# Two-electron Kohn–Sham inversion and basis-set artefacts

For two electrons in a singlet, the density $n$ determines the Kohn–Sham potential through

$$v_s(\mathbf r)=\varepsilon+\frac{\nabla^2\sqrt{n}}{2\sqrt{n}},\tag{1}$$

where $\varepsilon$ is the energy of the occupied orbital. For a spherical density this has three consequences.

1. **Slater tail.** Where $n\propto e^{-2kr}$ with $k>0$, the potential is $v_s=\varepsilon+k^2/2-k/r$. Requiring $v_s\to0$ at infinity fixes $\varepsilon=-k^2/2$.
2. **Gaussian tail.** Where $n\propto e^{-2ar^2}$ with $a>0$, the potential is $v_s=\varepsilon+2a^2r^2-3a$. It diverges at infinity for every choice of $\varepsilon$.
3. **Missing cusp.** The potential contains the nuclear term $-Z/r$ at the origin if and only if $n'(0)=-2Zn(0)$. A density with zero slope there gives a potential without that term.

We derive these statements first from the orbital equation and then from the variational principle for the density. After listing what each route assumes, we apply the result to Be²⁺ in an STO-3G basis.

## Conventions

We use Hartree atomic units, with lengths in bohr and energies in hartree. A point nucleus of charge $Z$ sits at the origin. The Kohn–Sham system consists of two non-interacting electrons in a real, local, spin-independent potential $v_s$ that is continuous away from the origin. Integrals without limits run over all space, and $\int n\,d^3r=2$.

The density is positive everywhere and twice continuously differentiable away from the origin. Near the origin it is continuous and has a bounded gradient. For the statements about tails and cusps we also take it to be spherical, with a radial profile $n(r)$ that has two continuous derivatives down to $r=0$. A prime means $d/dr$, and a cusp means $n'(0)\neq0$.

The exchange-correlation potential is defined by the splitting

$$v_s=-\frac Zr+v_H+v_{xc},\qquad v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.\tag{2}$$

## Route 1: solve the orbital equation for the potential

### The inversion

Both electrons occupy one real, normalised spatial orbital $\phi$, with opposite spins. The orbital obeys

$$-\tfrac12\nabla^2\phi+v_s\phi=\varepsilon\phi,\qquad n=2\phi^2.$$

Since $n$ is positive, the continuous function $\phi$ has no zero and keeps one sign. We choose that sign positive, so that $\phi=\sqrt{n/2}$. The potential acts by multiplication, so we can divide the orbital equation by $\phi$:

$$v_s=\varepsilon+\frac{\nabla^2\phi}{2\phi}.$$

The factor $1/\sqrt2$ cancels between numerator and denominator, which gives Eq. (1). Adding one constant to both $v_s$ and $\varepsilon$ leaves the orbital unchanged. The density therefore fixes the difference $v_s-\varepsilon$, and a further condition is needed to fix $\varepsilon$.

### Radial form

For a spherical orbital, $\nabla^2\phi=\phi''+2\phi'/r$. Define the local decay rate

$$u(r)=-\frac{\phi'}{\phi}=-\frac{n'}{2n}.$$

Differentiating $\phi'=-u\phi$ gives $\phi''=(u^2-u')\phi$, and Eq. (1) becomes

$$v_s=\varepsilon+\frac{u^2-u'}{2}-\frac ur.\tag{3}$$

The potential at a radius thus follows from the decay rate and its slope at that radius. The magnitude of the density does not enter, so a region holding very little charge can still have a large potential.

### Slater tail

For $n\propto e^{-2kr}$ we have $u=k$ and $u'=0$. Equation (3) gives

$$v_s=\varepsilon+\frac{k^2}{2}-\frac kr.$$

The limit at infinity is $\varepsilon+k^2/2$, and setting it to zero gives $\varepsilon=-k^2/2$.

If the tail carries a power, $n\propto r^{2\beta}e^{-2kr}$, then $u=k-\beta/r$ and $u'=\beta/r^2$, so

$$v_s=\varepsilon+\frac{k^2}{2}-\frac{k(\beta+1)}{r}+\frac{\beta(\beta+1)}{2r^2}.$$

The orbital energy is again $-k^2/2$. The power changes the charge seen from far away from $k$ to $k(\beta+1)$.

### Gaussian tail

For $n\propto e^{-2ar^2}$ we have $u=2ar$ and $u'=2a$. Equation (3) gives

$$v_s=\varepsilon+\frac{4a^2r^2-2a}{2}-2a=\varepsilon+2a^2r^2-3a.$$

This is a harmonic well. No finite $\varepsilon$ makes it vanish at infinity, so a Gaussian tail defines no orbital energy relative to a vacuum level.

### Behaviour at the nucleus

By our smoothness premise, $u$ and $u'$ are bounded near the origin. Multiplying Eq. (3) by $r$ and letting $r\to0$ leaves

$$\lim_{r\to0}r\,v_s=-u(0)=\frac{n'(0)}{2n(0)}.\tag{4}$$

The limit equals $-Z$ if and only if $n'(0)=-2Zn(0)$, which is Kato's cusp condition. If $n'(0)=0$, then $u/r$ tends to $u'(0)$ and the potential is finite at the nucleus.

## Route 2: minimise the energy over densities

This route uses no orbital equation. We find the lowest kinetic energy compatible with a density, and then ask which potential makes that density the minimum of the total energy.

### The kinetic energy as a functional of the density

Let $\Psi(x_1,x_2)$ be any normalised antisymmetric two-electron wave function of finite kinetic energy, where $x=(\mathbf r,\sigma)$ combines position and spin. Define

$$n(\mathbf r_1)=2\sum_{\sigma_1}\int|\Psi|^2\,dx_2,\qquad \tau(\mathbf r_1)=\sum_{\sigma_1}\int|\nabla_1\Psi|^2\,dx_2.$$

The two electrons contribute equally to the kinetic energy, so $T=\int\tau\,d^3r$. The gradient of the density is

$$\nabla n=4\,\mathrm{Re}\sum_{\sigma_1}\int\Psi^*\,\nabla_1\Psi\,dx_2.$$

The Cauchy–Schwarz inequality gives $|\nabla n|^2\le16\,(n/2)\,\tau=8n\tau$. Dividing by $8n$ and integrating, we obtain

$$T\ge T_W[n]\equiv\int\frac{|\nabla n|^2}{8n}\,d^3r,\tag{5}$$

where $T_W$ is the von Weizsäcker functional.

Now take $\Psi=\tfrac12\sqrt{n(\mathbf r_1)n(\mathbf r_2)}$ times the normalised singlet spin function. This state is antisymmetric, has density $n$, and has kinetic energy $\tfrac12\int|\nabla\sqrt n|^2\,d^3r=T_W[n]$. The bound is therefore attained. By the Rayleigh–Ritz principle, the ground-state density of two non-interacting electrons in $v_s$ minimises

$$E[m]=T_W[m]+\int v_s\,m\,d^3r$$

over trial densities $m$ that hold two electrons.

### Stationarity gives the potential

Put $m=n+t\eta$, where $\eta$ is smooth, vanishes outside a bounded region that excludes the origin, and has $\int\eta\,d^3r=0$. Because $n$ is positive, $m$ is an allowed density for small $t$ of either sign. At a minimum the first derivative vanishes:

$$0=\left.\frac{dE}{dt}\right|_{t=0}=\int\left[\frac{\nabla n\cdot\nabla\eta}{4n}-\frac{|\nabla n|^2}{8n^2}\,\eta+v_s\eta\right]d^3r.$$

We integrate the first term by parts, using $\nabla\cdot(\nabla n/n)=\nabla^2n/n-|\nabla n|^2/n^2$:

$$0=\int\left[-\frac{\nabla^2n}{4n}+\frac{|\nabla n|^2}{8n^2}+v_s\right]\eta\,d^3r.$$

A continuous function orthogonal to every such $\eta$ is a constant, which we call $\mu$. Hence

$$v_s=\mu+\frac{\nabla^2n}{4n}-\frac{|\nabla n|^2}{8n^2}.\tag{6}$$

The chain rule gives $\nabla^2\sqrt n=\nabla^2n/(2n^{1/2})-|\nabla n|^2/(4n^{3/2})$. Equation (6) is therefore Eq. (1) with $\mu$ in place of $\varepsilon$. It remains to show that the stationary point is the minimum and that $\mu=\varepsilon$.

### Completing the square gives the minimum

Let $\mathbf A$ be a vector field that is bounded near the origin and continuously differentiable elsewhere. Let the flux of $m\mathbf A$ through a large sphere tend to zero. Expanding the square below and integrating the cross term $\tfrac12\mathbf A\cdot\nabla m$ by parts gives

$$T_W[m]+\frac12\int m\left(|\mathbf A|^2-\nabla\cdot\mathbf A\right)d^3r=\frac18\int m\left|\frac{\nabla m}{m}+2\mathbf A\right|^2d^3r\ge0.\tag{7}$$

The origin contributes no surface term, because the flux of a bounded field through a shrinking sphere vanishes.

Choose $\mathbf A=-\nabla n/(2n)$. Then $\tfrac12(|\mathbf A|^2-\nabla\cdot\mathbf A)$ equals $v_s-\mu$ of Eq. (6), and Eq. (7) reads

$$E[m]=2\mu+\frac12\int n\left|\nabla\sqrt{m/n}\right|^2d^3r.\tag{8}$$

The integral is non-negative and vanishes if and only if $m/n$ is constant, which by normalisation means $m=n$. So $n$ is the unique ground-state density in the potential (6), and the ground-state energy is $2\mu$. Two non-interacting electrons in their lowest level have energy $2\varepsilon$, so $\mu=\varepsilon$. This completes the second derivation of Eq. (1).

### The two tails as saturated inequalities

Take $\mathbf A=k\hat{\mathbf r}$, for which $|\mathbf A|^2=k^2$ and $\nabla\cdot\mathbf A=2k/r$. With $\int m\,d^3r=2$, Eq. (7) becomes

$$T_W[m]-k\int\frac mr\,d^3r\ge-k^2.$$

Equality requires $\nabla m/m=-2k\hat{\mathbf r}$, that is, $m\propto e^{-2kr}$. The Slater density is thus the ground-state density of $-k/r$, with $2\varepsilon=-k^2$. For an arbitrary zero of energy this says $v_s-\varepsilon=k^2/2-k/r$.

Next take $\mathbf A=2a\mathbf r$, for which $|\mathbf A|^2=4a^2r^2$ and $\nabla\cdot\mathbf A=6a$. Equation (7) becomes

$$T_W[m]+2a^2\int m\,r^2\,d^3r\ge6a,$$

with equality for $m\propto e^{-2ar^2}$. The Gaussian density is the ground-state density of $2a^2r^2$, with $2\varepsilon=6a$, so $v_s-\varepsilon=2a^2r^2-3a$.

Equation (6) is local and is unchanged when $n$ is multiplied by a constant. Both expressions for $v_s-\varepsilon$ therefore also hold in the tail of a density that takes the stated form beyond some radius.

### The cusp as a flux balance

Multiply Eq. (6) by $n$ and integrate over a ball of radius $\rho$ around the nucleus. Gauss's theorem turns the Laplacian into a surface term:

$$\int_{r<\rho}n\,(v_s-\mu)\,d^3r=\pi\rho^2n'(\rho)-\int_{r<\rho}\frac{|\nabla n|^2}{8n}\,d^3r.$$

Under our smoothness premise, Eq. (6) is at most as singular as $1/r$, so we write $v_s=-Z_0/r$ plus a bounded function. The left side is then $-2\pi Z_0n(0)\rho^2+O(\rho^3)$, and the right side is $\pi n'(0)\rho^2+O(\rho^3)$. Equating the terms in $\rho^2$ gives

$$Z_0=-\frac{n'(0)}{2n(0)},$$

in agreement with Eq. (4). The potential carries the full nuclear charge when the cusp condition holds, and it has no Coulomb singularity when $n'(0)=0$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Starting principle | Orbital equation at each point | Rayleigh–Ritz principle |
| Form of the state | One doubly occupied real orbital, taken as a premise | Any antisymmetric state, with the singlet product shown to attain Eq. (5) |
| Positivity of $n$ | Needed at the point where we divide | Needed everywhere, for the variations and for Eq. (8) |
| Conditions at infinity | None for $v_s-\varepsilon$ | Finite $T_W$ and a vanishing surface term |
| Meaning of the constant | Orbital eigenvalue | Half the minimum energy |
| Conclusion | $\sqrt n$ is an eigenfunction of the potential | $n$ is its ground-state density, and the potential is unique up to a constant |

**Route 1 uses no minimum principle.** It therefore extends to a doubly occupied real excited orbital in each region between nodes, where $\sqrt{n/2}=\pm\phi$ and the sign cancels. For example, $n\propto(1-kr/2)^2e^{-kr}$ gives $v_s=\varepsilon+k^2/8-k/r$ on both sides of its node. With $v_s\to0$ at infinity its level is $-k^2/8$, which lies above the ground level $-k^2/2$ of the same potential. The minimum property of Route 2 thus depends on the premise that the density has no node.

**Both routes use the electron number and a local potential.** Two electrons of opposite spin can share one spatial function. Route 1 uses this in $n=2\phi^2$, and Route 2 uses it to attain the bound (5).

**Neither route uses the origin of the density.** The electron–electron interaction appears in neither derivation, and neither restricts the orbital or the variations to a basis. If you insert a density computed in a finite basis, Eq. (1) returns the potential that has this density as its ground state without any basis restriction.

## Densities from a finite Gaussian basis

Let the orbital be a positive, finite sum of s-type Gaussians on the nucleus, with non-zero coefficients $c_i$ and exponents $0<a_1<a_2<\dots$:

$$\phi=\sum_i c_i\,e^{-a_ir^2}.$$

Each term obeys $\tfrac12\nabla^2e^{-a_ir^2}=(2a_i^2r^2-3a_i)\,e^{-a_ir^2}$. Equation (1) then gives a weighted sum of harmonic wells,

$$v_s=\varepsilon+\sum_i p_i(r)\left(2a_i^2r^2-3a_i\right),\qquad p_i(r)=\frac{c_i\,e^{-a_ir^2}}{\phi(r)},\qquad\sum_ip_i=1.\tag{9}$$

At the nucleus every term has zero slope, and the potential has the finite value

$$v_s(0)=\varepsilon-3\,\frac{\sum_ic_ia_i}{\sum_ic_i}.\tag{10}$$

At large $r$, the ratio $p_i/p_1$ falls as $e^{-(a_i-a_1)r^2}$ for $i>1$. The potential approaches $\varepsilon+2a_1^2r^2-3a_1$, the well of the most diffuse Gaussian. Enlarging the basis can change $v_s(0)$ and $a_1$, but both artefacts persist for any finite number of terms.

For a spherical density, $v_H$ lies between zero and its finite value at the origin. By Eq. (2), both artefacts therefore pass into the exchange-correlation potential. It behaves as $+Z/r$ at the nucleus, cancelling the nuclear attraction, and it grows as $2a_1^2r^2$ far away.

Suppose now that $\phi$ is an eigenvector, with eigenvalue $\varepsilon_b$, of $\hat h=-\tfrac12\nabla^2+v_0$ projected on real basis functions $\chi_j$. We fix the constant in Eq. (1) by choosing $\varepsilon=\varepsilon_b$. The difference between the inverted potential and $v_0$ is then

$$\Delta\equiv v_s-v_0=-\frac{(\hat h-\varepsilon_b)\phi}{\phi}.$$

The projected eigenvalue equation says that $(\hat h-\varepsilon_b)\phi$ is orthogonal to every $\chi_j$. Since $\phi$ is a combination of the $\chi_j$, it follows that

$$\int\chi_j\,\Delta\,\phi\,d^3r=0,\qquad\int n\,\Delta\,d^3r=0.\tag{11}$$

Unless $\Delta$ vanishes identically, it must take both signs. A converged solution of the matrix equations constrains these averages of $\Delta$ and leaves it free to be large at individual points.

## Worked case: Be²⁺ in STO-3G

### The model

The ion has $Z$ = 4 and two electrons. Our basis is the single 1s STO-3G contraction, with no 2s or 2p shell. One basis function leaves no coefficient to vary, so a restricted self-consistent calculation returns that function from any starting guess.

The contraction represents the Slater orbital $\phi_S=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. With $\phi_S$ doubly occupied, the kinetic, nuclear and repulsion energies are $\zeta^2$, $-2Z\zeta$ and $5\zeta/8$. As the assumed scale of the model we take the value that minimises their sum, $\zeta=Z-5/16$, which is 3.6875. All numbers below belong to this model.

The contraction is specified by given exponents $\alpha_i$ for unit scale and given coefficients $d_i$ of normalised Gaussians. In the notation of Eq. (9),

$$a_i=\zeta^2\alpha_i,\qquad c_i=C\,d_i\left(\frac{2a_i}{\pi}\right)^{3/4},$$

where $C$ is set by $\sum_{ij}c_ic_j\,[\pi/(a_i+a_j)]^{3/2}=1$.

| $i$ | $\alpha_i$ | $d_i$ | $a_i$ | $c_i$ |
|---|---|---|---|---|
| 1 | 0.109818 | 0.444635 | 1.493 | 0.4281 |
| 2 | 0.405771 | 0.535328 | 5.518 | 1.374 |
| 3 | 2.22766 | 0.154329 | 30.29 | 1.420 |

### The Slater reference

The density $n_S=2\phi_S^2$ inverts to $v_0=-\zeta/r$, with $\varepsilon_S=-\zeta^2/2$ equal to −6.799 hartree. Its cusp corresponds to the charge $\zeta$, so Eq. (2) already leaves a term $(Z-\zeta)/r=5/(16r)$ in its $v_{xc}$ at the nucleus. Comparing the contraction with $-\zeta/r$ isolates the effect of replacing the Slater function by Gaussians.

The overlap of the contraction with $\phi_S$ is 0.99983. Its energy in the potential $v_0$ follows from the Gaussian kinetic and Coulomb integrals:

$$\varepsilon_b=\sum_{ij}c_ic_j\left[\frac{3a_ia_j}{a_i+a_j}\left(\frac{\pi}{a_i+a_j}\right)^{3/2}-\frac{2\pi\zeta}{a_i+a_j}\right].$$

This gives −6.730 hartree, which is 1.0 percent of $|\varepsilon_S|$ above the Slater value. We use $\varepsilon=\varepsilon_b$ in Eq. (9), so that Eq. (11) applies.

### The inverted potential

At the nucleus the density is 65.0 percent of the Slater value and has zero slope. Equation (10) gives a potential of −54.4 hartree there, in place of the Coulomb singularity. Far away, $v_s-\varepsilon_b$ approaches $2a_1^2r^2-3a_1$, where $2a_1^2$ is 4.46 hartree/bohr² and $3a_1$ is 4.48 hartree.

The table evaluates Eq. (9), with potentials in hartree.

| $r$ (bohr) | $n/n_S$ | $v_s$ | $-\zeta/r$ | $\Delta$ |
|---|---|---|---|---|
| 0.01 | 0.698 | -54.31 | -368.75 | 314.44 |
| 0.1 | 1.01 | -42.34 | -36.88 | -5.47 |
| 0.3 | 0.972 | -9.70 | -12.29 | 2.59 |
| 0.5 | 1.03 | -8.57 | -7.38 | -1.20 |
| 0.75 | 0.961 | -3.78 | -4.92 | 1.14 |
| 1 | 1.03 | -4.34 | -3.69 | -0.66 |
| 2 | 0.190 | 6.63 | -1.84 | 8.47 |
| 3 | 9.90 × 10⁻⁵ | 28.93 | -1.23 | 30.16 |

The difference $\Delta$ changes sign at least six times. At the five tabulated radii from 0.1 to 1 bohr, the density differs from the Slater density by at most 3.9 percent, while $|\Delta|$ reaches 5.5 hartree. In the last two rows the inverted potential is positive, although the potential it is compared with is attractive at every radius.

The radius $r$ runs along a logarithmic axis in the figure, which compares the inverted potential of Eq. (9) with $-\zeta/r$ for $\zeta$ = 3.6875. Towards the nucleus $v_s$ levels off at −54.4 hartree instead of diverging, and at intermediate radii it oscillates about the Coulomb curve. Farther out it joins the harmonic well $\varepsilon_b+2a_1^2r^2-3a_1$ of the most diffuse Gaussian and rises through zero.

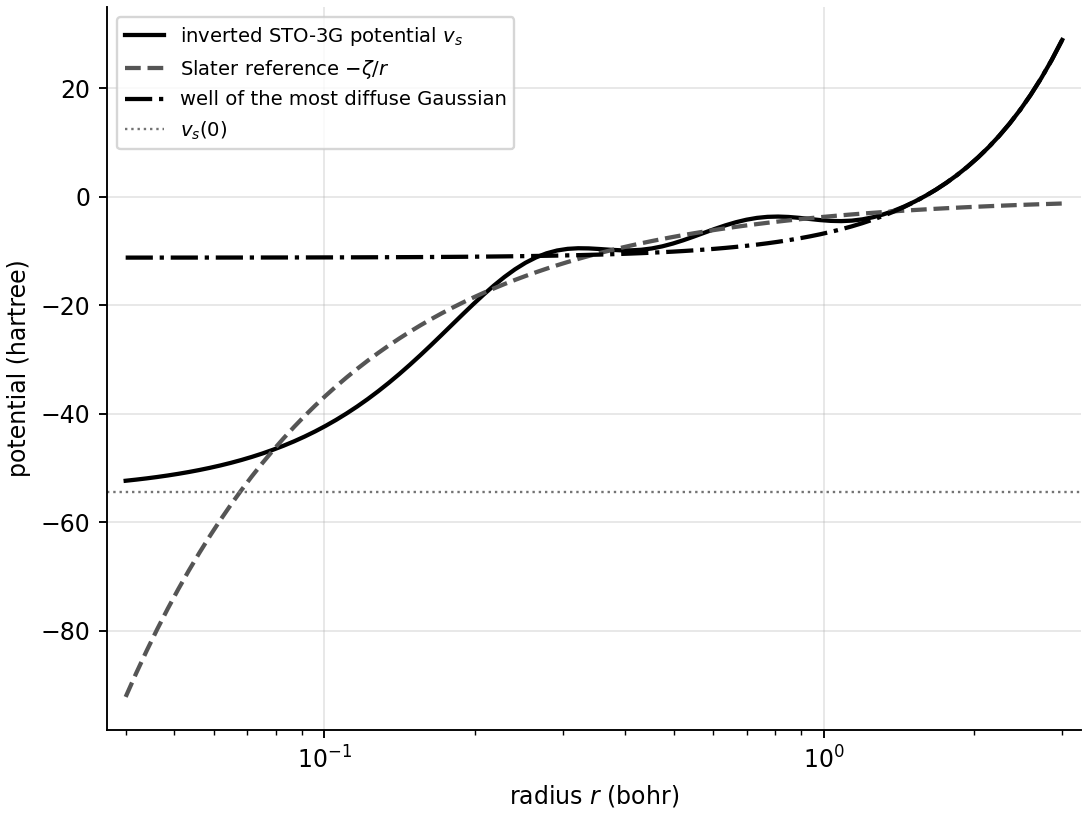

### Why the energy error stays finite

Apply Eq. (8) with $n_S$ as the ground-state density and the contracted density $n$ as the trial density. With $u=-n'/(2n)$, this gives

$$\varepsilon_b-\varepsilon_S=\frac14\int n\,(u-\zeta)^2\,d^3r,$$

which is 0.0693 hartree. Subtracting Eq. (3) for the two densities gives

$$\Delta=\varepsilon_b-\varepsilon_S+\frac{u^2-\zeta^2}{2}-\frac{u'}{2}-\frac{u-\zeta}{r}.$$

The energy error is quadratic in the error $u-\zeta$ of the decay rate and is weighted by the density. The potential error contains terms linear in $u-\zeta$ and in its slope, with no density weight. At the nucleus $u\to0$, so the last term diverges as $\zeta/r$. In the tail $u$ approaches $2a_1r$, so the term $u^2/2$ diverges as $2a_1^2r^2$. The energy integrand $n\,(u-\zeta)^2$ tends to the finite value $n(0)\,\zeta^2$ at the nucleus, and in the tail the Gaussian decay of $n$ outweighs the growth of $(u-\zeta)^2$.